COLLECTIVE RELAXATION OF A PHASE-CHANGE GLASS: PROBLEMS WITH SOLUTIONS

Conventions. The dimensionless state variable S describes the amorphous phase. S = 1 is the state in which the relaxation barrier vanishes, and S = 0 is the state in which the barrier has its full height Eₛ. The time t starts at the end of programming, and S(0) = S₀ with 0 < S₀ ≤ 1. T is the absolute temperature, k the Boltzmann constant, ln the natural logarithm, and β = Eₛ/kT. T is constant within each stage of a problem. The solution is used for 0 ≤ S ≤ S₀.

PROBLEM 1. From single events to a linear law

Relaxation events occur at the mean rate f exp(−E_b/kT), where f is a constant attempt frequency. The barrier is the same for the whole glass and depends on its present state: E_b = Eₛ(1 − S). Each event lowers S by a constant small amount ΔS, and S is treated as a continuous variable.

(a) Write the rate equation for S.
(b) Show that y = exp(−βS) grows at a constant rate, and find this rate.

Solution

(a) The mean change of S per unit time is the event rate times the change per event, −ΔS. With w = f ΔS,

dS/dt = −w exp[−Eₛ(1 − S)/kT] = −w exp(−β) exp(βS).

Since S is dimensionless, w has the unit of an inverse time. As S falls, the barrier rises and the relaxation slows down. This feedback makes the equation nonlinear in S.

(b) The chain rule gives

dy/dt = −β exp(−βS) dS/dt
      = β exp(−βS) · w exp(−β) exp(βS)
      = βw exp(−β).

The two factors that contain S cancel. The right-hand side is a constant with the unit of an inverse time, so it defines a time constant τ₁:

dy/dt = 1/τ₁,   τ₁ = exp(β)/(βw) = (kT/(wEₛ)) exp(Eₛ/kT).

The nonlinear equation for S has become a law of uniform growth for y.

PROBLEM 2. The closed solution

(a) Integrate the law for y and obtain S(t).
(b) Verify the initial condition and the rate equation by substitution.

Solution

(a) The initial value is y(0) = exp(−βS₀). Integration from 0 to t gives

y(t) = exp(−βS₀) + t/τ₁ = (t + τ₀)/τ₁,

with

τ₀ = τ₁ exp(−βS₀) = τ₁ exp(−S₀Eₛ/kT).

For β > 0 the relation between y and S is one-to-one, and its inverse is S = −(ln y)/β. Hence

S(t) = −(kT/Eₛ) ln[(t + τ₀)/τ₁].

(b) At t = 0 the argument of the logarithm is τ₀/τ₁ = exp(−βS₀), so S(0) = S₀. Differentiation gives

dS/dt = −1/[β(t + τ₀)].

For the right-hand side of the rate equation, use exp(βS) = τ₁/(t + τ₀):

−w exp(−β) exp(βS) = −w exp(−β) τ₁/(t + τ₀) = −1/[β(t + τ₀)],

because w exp(−β) τ₁ = 1/β. Both sides agree.

PROBLEM 3. Time to reach a state, and the barrier at a given time

(a) Find the time at which the glass reaches a prescribed state S, directly from the rate equation.
(b) Find the time at which S = 0.
(c) Express the barrier E_b as a function of time.

Solution

(a) Separate the variables and let s run from the final state S to the initial state S₀:

t = (1/w) ∫ exp[β(1 − s)] ds, from s = S to s = S₀
  = (exp(β)/(βw)) [exp(−βS) − exp(−βS₀)]
  = τ₁ exp(−βS) − τ₀.

Solving this for S returns the closed solution of Problem 2, now without the use of y.

(b) With S = 0 the result is

t_end = τ₁ − τ₀.

The condition S ≥ 0 therefore limits the solution to 0 ≤ t ≤ τ₁ − τ₀. The constant τ₁ is thus the value that t + τ₀ has when the barrier reaches its full height.

(c) Insert S(t) into E_b = Eₛ(1 − S):

E_b(t) = Eₛ + kT ln[(t + τ₀)/τ₁].

The definition of τ₁ gives ln τ₁ = Eₛ/kT + ln[kT/(wEₛ)], where both τ₁ and kT/(wEₛ) are measured in the same unit of time. The term Eₛ cancels:

E_b(t) = kT ln[wEₛ(t + τ₀)/kT].

Each tenfold increase of t + τ₀ raises the barrier by kT ln 10.

PROBLEM 4. Early and late times

(a) Show that S falls linearly for t much smaller than τ₀, and bound the error of the linear form.
(b) Show that S falls with the logarithm of t for t much larger than τ₀, and bound the error of that form.
(c) Find the loss of S per decade of t + τ₀.

Solution

(a) Since ln(τ₀/τ₁) = −βS₀, the solution can be written as

S(t) = S₀ − (1/β) ln(1 + x),   x = t/τ₀.

For u ≥ 0 the inequalities 1 − u ≤ 1/(1 + u) ≤ 1 hold. Integration over u from 0 to x gives

x − x²/2 ≤ ln(1 + x) ≤ x.

The linear form S ≈ S₀ − t/(βτ₀) therefore lies below the solution by at most x²/(2β). Its slope −1/(βτ₀) is the initial rate. So τ₀ is fixed by the initial rate: τ₀ = 1/(β|dS/dt|) at t = 0.

(b) For t > 0, take t out of the logarithm:

S(t) = −(1/β) ln(t/τ₁) − (1/β) ln(1 + τ₀/t).

By the upper inequality of part (a), with τ₀/t in place of x, the last term has a magnitude of at most τ₀/(βt). Omitting it gives

S(t) ≈ −(kT/Eₛ) ln(t/τ₁).

This form does not contain S₀. Two glasses with different initial states, but the same Eₛ, w and T, approach the same logarithmic line once t is much larger than both of their values of τ₀.

(c) A tenfold increase of t + τ₀ adds ln 10 to the logarithm. The loss is

ΔS_dec = (kT/Eₛ) ln 10.

PROBLEM 5. Restart and change of temperature

(a) The clock is reset to zero at time t₁ while T stays the same. Find the new value of τ₀.
(b) The glass is first held at temperature Tₕ for a time tₕ, starting from S₀. It is then brought to T so fast that S does not change on the way. Eₛ and w are the same at both temperatures. Find the value τ₀′ that governs the relaxation at T.

Solution

(a) The state at the reset is S(t₁), and exp[−βS(t₁)] = (t₁ + τ₀)/τ₁. The definition of the onset time gives

τ₀(new) = τ₁ exp[−βS(t₁)] = t₁ + τ₀.

After a further time t the argument of the logarithm is (t + t₁ + τ₀)/τ₁, the same as without a reset. At constant temperature, τ₀ thus measures the relaxation already completed.

(b) Write τ₁ₕ and τ₀ₕ for the two constants evaluated at Tₕ:

τ₁ₕ = (kTₕ/(wEₛ)) exp(Eₛ/kTₕ),   τ₀ₕ = τ₁ₕ exp(−S₀Eₛ/kTₕ).

The state at the end of the hold is

Sₕ = −(kTₕ/Eₛ) ln[(tₕ + τ₀ₕ)/τ₁ₕ].

This is the initial state of the second stage, so τ₀′ = τ₁ exp(−SₕEₛ/kT). The exponent is

−SₕEₛ/kT = (Tₕ/T) ln[(tₕ + τ₀ₕ)/τ₁ₕ],

and therefore

τ₀′ = τ₁ [(tₕ + τ₀ₕ)/τ₁ₕ]^(Tₕ/T).

For Tₕ = T this reduces to τ₀′ = tₕ + τ₀, as in part (a). In general, the hold does the work of a stay at T of duration τ₀′ − τ₀.

PROBLEM 6. From the state variable to the resistance

The low-field resistance of the glass is R = R* exp(E_a/kT). The activation energy depends linearly on the state, E_a = E₁ − αS, with constant E₁ and α > 0. The prefactor R* does not depend on S.

(a) Find R(t)/R(0) at constant temperature.
(b) Find the slope of ln R against ln t.
(c) Find the time at which R has grown by a factor r > 1.

Solution

(a) R* and E₁ cancel in the ratio:

R(t)/R(0) = exp{α[S₀ − S(t)]/kT}.

From Problem 4, S₀ − S(t) = (kT/Eₛ) ln(1 + t/τ₀). Thus

R(t)/R(0) = (1 + t/τ₀)^ν,   ν = α/Eₛ.

The logarithmic fall of S has become a power law for R. The factor kT cancels in the exponent, so ν does not depend on temperature if α and Eₛ do not.

(b) Differentiation of ln R = ln R(0) + ν ln(1 + t/τ₀) gives

d ln R/d ln t = νt/(t + τ₀).

The slope rises from 0 towards ν and equals ν/2 at t = τ₀.

(c) Set the ratio equal to r and solve for t:

t_r = τ₀ [r^(1/ν) − 1].

The result belongs to the range of the model if t_r ≤ τ₁ − τ₀.

PROBLEM 7. A GeTe nanoscale line cell at 350 K

A model line cell of GeTe contains an amorphous segment of length 50 nm, width 40 nm and thickness 20 nm. The segment stays amorphous, has the same S everywhere and supplies the whole resistance of the cell. The material parameters are assumed: Eₛ = 2 eV, w = 10¹³ s⁻¹, S₀ = 0.7, α = 0.2 eV, and a resistivity of 0.05 Ω m at 350 K in the state S₀. The numerical results are therefore those of the model, not measured properties of GeTe.

(a) Find β, τ₁, τ₀ and the loss of S per decade.
(b) Find S and R at 10⁻³ s, 1 s and 10⁴ s.
(c) Find the barrier at the last of these times.
(d) A read circuit accepts a growth of R by a factor of 10 over R(0). Find the time at which this limit is reached.
(e) In a second run the cell is held at 400 K for 100 s directly after programming and then brought rapidly to 350 K. Find the growth of R during the next 10⁴ s.

Solution

(a) The ratio of energies is β = Eₛ/kT = 66.3. The time constants are

τ₁ = exp(β)/(βw) = 9.49 × 10¹³ s,
τ₀ = τ₁ exp(−βS₀) = 6.58 × 10⁻⁷ s.

The loss of S per decade of t + τ₀ is (ln 10)/β = 0.0347.

(b) The uniform segment has the initial resistance

R(0) = resistivity × length/(width × thickness) = 3.12 × 10⁶ Ω.

The drift exponent is ν = α/Eₛ = 0.100. The closed solution and the power law give

t = 10⁻³ s:   S = 0.590,   R = 6.50 × 10⁶ Ω
t = 1 s:   S = 0.485,   R = 1.30 × 10⁷ Ω
t = 10⁴ s:   S = 0.346,   R = 3.26 × 10⁷ Ω

All three times are larger than τ₀ and smaller than τ₁ − τ₀. At the first of them, the purely logarithmic form of Problem 4 differs from the closed solution by at most τ₀/(βt) = 9.9 × 10⁻⁶ in S. This bound falls as 1/t at later times.

(c) At t = 10⁴ s the barrier is

E_b = kT ln[wEₛ(t + τ₀)/kT] = 1.31 eV.

The same value follows from Eₛ(1 − S) with the last S of part (b).

(d) The limit is reached at

t_r = τ₀[r^(1/ν) − 1] = 6580 s.

This is earlier than the last reading in part (b), where the growth factor is 10.4.

(e) At 400 K the constants are τ₁ₕ = 2.72 × 10¹⁰ s and τ₀ₕ = 6.25 × 10⁻⁸ s. The hold ends in the state Sₕ = 0.335. The onset time for the following stage at 350 K is

τ₀′ = τ₁[(tₕ + τ₀ₕ)/τ₁ₕ]^(Tₕ/T) = 2.17 × 10⁴ s.

Back at 350 K, the resistance starts from

R(0) exp[α(S₀ − Sₕ)/kT] = 3.52 × 10⁷ Ω.

During the next 10⁴ s it grows by the factor

(1 + t/τ₀′)^ν = 1.039

and reaches 3.66 × 10⁷ Ω. Without the hold, the growth factor over the same length of time is 10.4. The hold has raised the starting resistance and moved the onset of drift from τ₀ to the larger τ₀′, which reduces the subsequent growth. In both runs the state at 350 K follows

S(t) = −(kT/Eₛ) ln[(t + onset time)/τ₁],

with τ₀ as the onset time in the first run and τ₀′ in the second.

Without the hold, S begins to fall much earlier than after the hold of 100 s at 400 K, as the plot of S against the time t spent at 350 K shows for Eₛ = 2 eV, w = 10¹³ s⁻¹ and S₀ = 0.7. The first curve leaves S₀ around τ₀ = 6.58 × 10⁻⁷ s, while the second stays close to Sₕ = 0.335 until t approaches τ₀′ = 2.17 × 10⁴ s. At later times the two curves merge into the same logarithmic line.

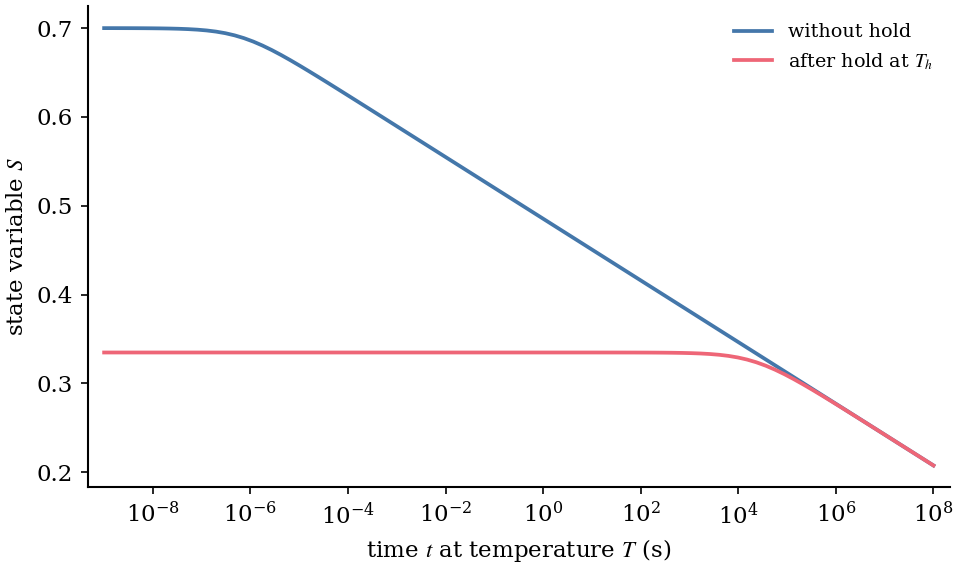

